# Residual resistivity of a random binary alloy: Nordheim's rule

## Question

A metal $A_{1-x}B_x$ is a random substitutional solid solution. Show that its residual resistivity is
$$\rho_{\rm res}=C\,x(1-x),$$
find $C$ in terms of the difference of the two atomic potentials, and evaluate the result for a model of a copper line with dilute manganese before segregation.

**Premises**

1. The alloy has $N$ sites $\mathbf R_j$ on a rigid Bravais lattice, with volume $V_0$ per site and total volume $V=NV_0$. Periodic boundary conditions hold.
2. Each site carries a B atom with probability $x$ and an A atom with probability $1-x$, independently of all other sites.
3. An A atom contributes the potential energy $u_A(\mathbf r-\mathbf R_j)$ to a conduction electron, and a B atom contributes $u_B(\mathbf r-\mathbf R_j)$. Both functions are spherical, independent of spin and independent of $x$.
4. The band structure is unchanged by alloying. The conduction states are plane waves with energy $\varepsilon=\hbar^2k^2/2m$, and $m$, $V_0$ and the number $Z$ of conduction electrons per site do not depend on $x$.
5. Scattering is weak. Transition rates are taken to lowest order in the disorder (golden rule), averaged over the configurations of the alloy, and inserted in the Boltzmann equation.
6. The electric field is weak and uniform, the temperature tends to zero, and the disorder of premise 2 is the sole source of scattering.

**Conventions.** The electron charge is $-e$ with $e>0$. SI units are used. Angle brackets denote the average over alloy configurations. The Fourier transform is $\tilde w(\mathbf q)=\int w(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r$.

## Solution

### (a) The potential that scatters [3 marks]

Let $c_j=1$ if site $j$ holds a B atom and $c_j=0$ if it holds an A atom. The total potential energy is
$$U(\mathbf r)=\sum_j\left[(1-c_j)\,u_A(\mathbf r-\mathbf R_j)+c_j\,u_B(\mathbf r-\mathbf R_j)\right].$$

By premise 2, $\langle c_j\rangle=x$ at every site. The average potential is therefore
$$\langle U(\mathbf r)\rangle=\sum_j\left[(1-x)\,u_A(\mathbf r-\mathbf R_j)+x\,u_B(\mathbf r-\mathbf R_j)\right].$$
It has the period of the lattice. Its stationary states are Bloch states, which carry a current without decay. Premise 4 represents these states by plane waves with a fixed mass.

The remainder causes the transitions between them. Subtraction gives, site by site,
$$(1-c_j)u_A+c_ju_B-(1-x)u_A-xu_B=(c_j-x)(u_B-u_A).$$
Hence
$$\delta U(\mathbf r)=\sum_j(c_j-x)\,w(\mathbf r-\mathbf R_j),\qquad w=u_B-u_A .$$
The two atomic potentials enter the scattering through their difference $w$.

### (b) The averaged squared matrix element [4 marks]

Take normalised plane waves $V^{-1/2}e^{i\mathbf k\cdot\mathbf r}$ and let $\mathbf q=\mathbf k'-\mathbf k$. Shifting the integration variable by $\mathbf R_j$ in each term gives
$$\langle\mathbf k'|\delta U|\mathbf k\rangle=\frac{\tilde w(\mathbf q)}{V}\sum_j(c_j-x)\,e^{-i\mathbf q\cdot\mathbf R_j}.$$

The average of its squared modulus contains a double sum over sites:
$$\left\langle|\langle\mathbf k'|\delta U|\mathbf k\rangle|^2\right\rangle=\frac{|\tilde w(\mathbf q)|^2}{V^2}\sum_{j,l}e^{-i\mathbf q\cdot(\mathbf R_j-\mathbf R_l)}\,\langle(c_j-x)(c_l-x)\rangle .$$

For $j\neq l$ the occupations are independent, so the correlation factorises into $\langle c_j-x\rangle\langle c_l-x\rangle=0$. For $j=l$ it is the variance of a two-valued variable:
$$\langle(c_j-x)^2\rangle=x(1-x)^2+(1-x)x^2=x(1-x).$$

The $N$ diagonal terms have phase factor 1, and therefore
$$\left\langle|\langle\mathbf k'|\delta U|\mathbf k\rangle|^2\right\rangle=\frac{N\,x(1-x)}{V^2}\,|\tilde w(\mathbf q)|^2=\frac{x(1-x)}{V\,V_0}\,|\tilde w(\mathbf q)|^2 .$$

The factor $x(1-x)$ is thus the variance of the site occupation.

### (c) The transition rate [1 mark]

The potential $\delta U$ is static, so the scattering is elastic. The golden rule gives the rate from $\mathbf k$ to $\mathbf k'$,
$$W_{\mathbf k'\mathbf k}=\frac{2\pi}{\hbar}\,\frac{x(1-x)}{V\,V_0}\,|\tilde w(\mathbf q)|^2\,\delta(\varepsilon_{\mathbf k'}-\varepsilon_{\mathbf k}).$$
The potential does not act on the spin, so the spin is conserved. Since $w$ is real and spherical, $\tilde w$ depends on $q=|\mathbf q|$ alone, and $W_{\mathbf k'\mathbf k}=W_{\mathbf k\mathbf k'}$.

### (d) Solution of the Boltzmann equation [4 marks]

With equal forward and backward rates, the exclusion factors combine as
$$f_{\mathbf k'}(1-f_{\mathbf k})-f_{\mathbf k}(1-f_{\mathbf k'})=f_{\mathbf k'}-f_{\mathbf k}.$$
In a field $\mathbf E$ the wavevector obeys $\hbar\dot{\mathbf k}=-e\mathbf E$. The stationary Boltzmann equation is
$$-\frac{e}{\hbar}\mathbf E\cdot\nabla_{\mathbf k}f=\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}\,(f_{\mathbf k'}-f_{\mathbf k}).$$

Write $f=f_0(\varepsilon)+g$, where $f_0$ is the Fermi function and $g$ is of first order in $\mathbf E$. The function $f_0$ drops out of the right-hand side because the scattering is elastic. On the left, to first order in the field, $\nabla_{\mathbf k}f_0=\hbar\mathbf v f_0'$ with $\mathbf v=\hbar\mathbf k/m$ and $f_0'=df_0/d\varepsilon$. Thus
$$-e\,\mathbf E\cdot\mathbf v\,f_0'=\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}\,(g_{\mathbf k'}-g_{\mathbf k}).$$

Try $g_{\mathbf k}=e\,\tau(\varepsilon)\,f_0'(\varepsilon)\,\mathbf E\cdot\mathbf v$. The factors $\tau$ and $f_0'$ are the same for $\mathbf k$ and $\mathbf k'$, which have equal energy. What remains is the sum over $\mathbf v'-\mathbf v$.

Let $\theta$ be the angle between $\mathbf k$ and $\mathbf k'$. Elasticity gives $|\mathbf v'|=|\mathbf v|$, and $q=2k\sin(\theta/2)$ depends on $\theta$ but not on the azimuth about $\mathbf k$. The azimuthal integral removes the part of $\mathbf v'$ perpendicular to $\mathbf v$ and leaves $\mathbf v\cos\theta$. Therefore
$$\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}(\mathbf v'-\mathbf v)=-\frac{\mathbf v}{\tau},\qquad \frac1\tau=\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}(1-\cos\theta).$$
With this $\tau$ the right-hand side of the Boltzmann equation becomes $-g_{\mathbf k}/\tau=-e\,\mathbf E\cdot\mathbf v\,f_0'$, equal to the left-hand side. The trial function is a solution.

### (e) From relaxation time to conductivity [3 marks]

The equilibrium function $f_0$ carries no current. With a factor 2 for spin, the current density is
$$\mathbf j=-\frac{2e}{V}\sum_{\mathbf k}\mathbf v\,g_{\mathbf k}=\frac{2e^2}{V}\sum_{\mathbf k}\tau\,(-f_0')\,\mathbf v\,(\mathbf v\cdot\mathbf E).$$

On a sphere in $\mathbf k$ space, the average of $v_iv_j$ is $v^2\delta_{ij}/3$. As the temperature tends to zero, $-f_0'$ tends to $\delta(\varepsilon-\varepsilon_F)$. The sum over states becomes an integral by $\sum_{\mathbf k}\to V(2\pi)^{-3}\int d^3k$, and the radial part is
$$\int_0^\infty k^2\,\delta(\varepsilon_k-\varepsilon_F)\,dk=\frac{k_F^2}{\hbar^2k_F/m}=\frac{mk_F}{\hbar^2}.$$
Hence
$$\sigma=2e^2\tau\,\frac{4\pi}{(2\pi)^3}\,\frac{mk_F}{\hbar^2}\,\frac{\hbar^2k_F^2}{3m^2}=\frac{e^2\tau}{m}\,\frac{k_F^3}{3\pi^2}=\frac{ne^2\tau}{m}.$$
Here $n=Z/V_0=k_F^3/3\pi^2$ is the electron density, obtained by filling the Fermi sphere with two electrons per wavevector. From here on, $\tau$ is taken at the Fermi energy.

### (f) The scattering integral and the constant $C$ [5 marks]

Insert the rate of part (c) in $1/\tau$. Each electron scatters into states of its own spin, so this sum has no spin factor. With $u=\cos\theta$, an azimuthal factor $2\pi$ and the radial integral of part (e),
$$\frac1\tau=\frac{2\pi}{\hbar}\,\frac{x(1-x)}{V_0}\,\frac{2\pi}{(2\pi)^3}\,\frac{mk_F}{\hbar^2}\int_{-1}^{1}(1-u)\,|\tilde w(q)|^2\,du .$$
The prefactors combine to
$$\frac1\tau=x(1-x)\,\frac{mk_F}{2\pi\hbar^3V_0}\int_{-1}^{1}(1-u)\,|\tilde w(q)|^2\,du .$$

Now set $y=q/2k_F=\sin(\theta/2)$. Then $1-u=2y^2$ and $du=-4y\,dy$, while $u=-1$ and $u=1$ correspond to $y=1$ and $y=0$. The integral becomes
$$\int_{-1}^{1}(1-u)|\tilde w|^2du=8\int_0^1y^3\,|\tilde w(2k_Fy)|^2\,dy=2\,\overline{|\tilde w|^2},$$
with the weighted mean
$$\overline{|\tilde w|^2}=4\int_0^1y^3\,|\tilde w(2k_Fy)|^2\,dy .$$
The weight $4y^3$ integrates to 1 between 0 and 1, so this is a proper mean over the momentum transfers from 0 to $2k_F$. It follows that
$$\frac1\tau=x(1-x)\,\frac{mk_F}{\pi\hbar^3V_0}\,\overline{|\tilde w|^2}.$$

The resistivity is $\rho_{\rm res}=1/\sigma=m/(ne^2\tau)$. With $n=k_F^3/3\pi^2$,
$$\boxed{\;\rho_{\rm res}=C\,x(1-x),\qquad C=\frac{3\pi m^2}{\hbar^3e^2V_0k_F^2}\;\overline{|\tilde w|^2},\qquad w=u_B-u_A\;}$$

By premises 3 and 4, no quantity in $C$ depends on $x$. This completes the proof for plane-wave states.

### (g) The same composition law for Bloch states [3 marks]

The factor $x(1-x)$ does not require plane waves. Let $\psi_{\mathbf k}$ be Bloch states that do not change with $x$, with $\psi_{\mathbf k}(\mathbf r+\mathbf R_j)=e^{i\mathbf k\cdot\mathbf R_j}\psi_{\mathbf k}(\mathbf r)$. Shifting the integration variable by $\mathbf R_j$ gives
$$\int\psi^*_{\mathbf k'}(\mathbf r)\,w(\mathbf r-\mathbf R_j)\,\psi_{\mathbf k}(\mathbf r)\,d^3r=e^{-i\mathbf q\cdot\mathbf R_j}M_{\mathbf k'\mathbf k},$$
where $M_{\mathbf k'\mathbf k}$ is the integral for a site at the origin. The average of part (b) then yields $N x(1-x)|M_{\mathbf k'\mathbf k}|^2$.

The collision term is therefore $x(1-x)$ times a linear operator $L_1$ that does not depend on $x$. The field term $D=-e\,\mathbf E\cdot\mathbf v f_0'$ does not depend on $x$ either. If $g_1$ solves $L_1g_1=D$, then $g=g_1/[x(1-x)]$ solves the full equation $x(1-x)L_1g=D$. The current and the conductivity scale as $1/[x(1-x)]$, and the resistivity scales as $x(1-x)$. A different band shape can change $C$ but leaves the composition law in place.

### (h) Consequences [3 marks]

**Exchange of species.** Replacing $w$ by $-w$ leaves $|\tilde w|^2$ unchanged, and replacing $x$ by $1-x$ leaves $x(1-x)$ unchanged. The curve $\rho_{\rm res}(x)$ is symmetric about $x=1/2$.

**Maximum.** The slope is $d\rho_{\rm res}/dx=C(1-2x)$. For $C>0$ it vanishes at $x=1/2$, where $\rho_{\rm res}=C/4$.

**Dilute alloy.** The linear form $Cx$ exceeds $Cx(1-x)$ by $Cx^2$, which is the fraction $x$ of the linear form. For $x<1/2$ the slope is positive, so a loss of solute from the interior of a line lowers the residual resistivity of that interior, provided the interior remains a random alloy as in premise 2.

$x$, the fraction of B atoms, runs from 0 to 1 in the plot, which shows $\rho_{\rm res}/C$ for the random alloy and in the linear dilute form, with $C$ held fixed. The two curves start with the same slope. The full result then bends over to its maximum of 1/4 at $x=1/2$ and falls symmetrically to zero at pure B, while the linear form keeps rising.

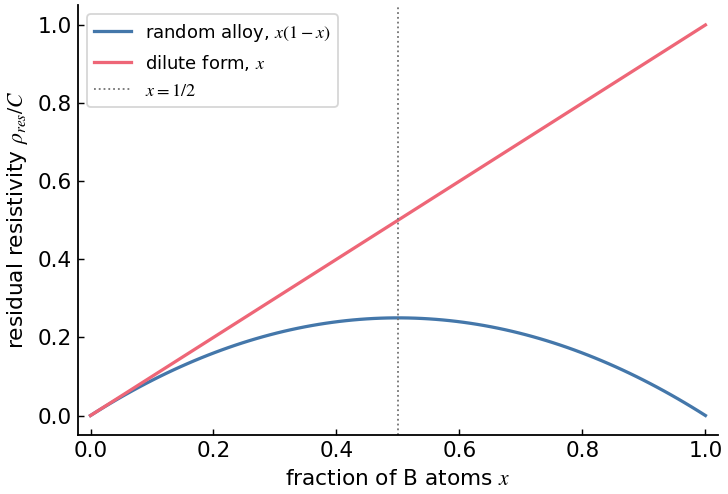

### (i) Numerical illustration: dilute manganese in copper before segregation [4 marks]

The line is represented by a model alloy with host A in the role of copper and solute B in the role of manganese. Before segregation, the solute is taken as randomly spread over all lattice sites, as premise 2 requires. The solute fraction is $x=$ 1 %.

The assumed parameters of the model are an fcc lattice constant $a=$ 0.36 nm, one conduction electron per site ($Z=1$), the free-electron mass for $m$, and a Gaussian potential difference
$$w(r)=w_0\,e^{-r^2/b^2}$$
with assumed height $w_0=$ 2 eV and assumed range $b=$ 0.1 nm. The resistivities below belong to this model.

**Electron gas.** An fcc cube holds four sites, so $V_0=a^3/4=$ 0.0117 nm³. The Fermi wavevector is $k_F=(3\pi^2/V_0)^{1/3}=$ 13.6 nm⁻¹.

**Mean squared potential difference.** The Fourier transform of the Gaussian is
$$\tilde w(q)=\pi^{3/2}w_0b^3\,e^{-q^2b^2/4}.$$
With $q=2k_Fy$ and $s=2k_F^2b^2$, its square is $\pi^3w_0^2b^6e^{-sy^2}$. Substituting $t=y^2$ in the weighted mean and integrating by parts gives
$$\overline{|\tilde w|^2}=2\pi^3w_0^2b^6\int_0^1t\,e^{-st}\,dt=\pi^3w_0^2b^6\;\frac{2\left[1-(1+s)e^{-s}\right]}{s^2}.$$
Here $s=$ 3.72, and $\overline{|\tilde w|^2}=$ 1.59 × 10⁻⁵ eV² nm⁶.

**Weakness of a single scatterer.** To first order in $w$, one B atom in the A host adds to an incident plane wave of unit amplitude a scattered wave. The outgoing Green function $-(m/2\pi\hbar^2)\,e^{ikr}/r$ and the angular average $\sin(kr)/kr$ of the plane wave give its modulus at the centre of the B atom,
$$\eta=\frac{2mw_0}{\hbar^2k_F}\left|\int_0^\infty e^{ik_Fr}\sin(k_Fr)\,e^{-r^2/b^2}\,dr\right|=0.170.$$
This is below the incident amplitude of 1.

**Resistivity.** The formula of part (f) gives
$$C=48.7\ \mathrm{n\Omega\,m},$$
and hence
$$\rho_{\rm res}=C\,x(1-x)=0.482\ \mathrm{n\Omega\,m}.$$

**Weakness of the combined scattering.** The transport mean free path is $\ell=\hbar k_F\tau/m=$ 1350 nm. The transport scattering rate, expressed as the energy $\hbar/\tau$, relative to the Fermi energy is
$$\frac{\hbar/\tau}{\varepsilon_F}=\frac{2}{k_F\ell}=1.08 × 10⁻⁴,$$
which is below one thousandth. The model line with 1 % of randomly placed solute thus has a residual resistivity of 0.482 nΩ m.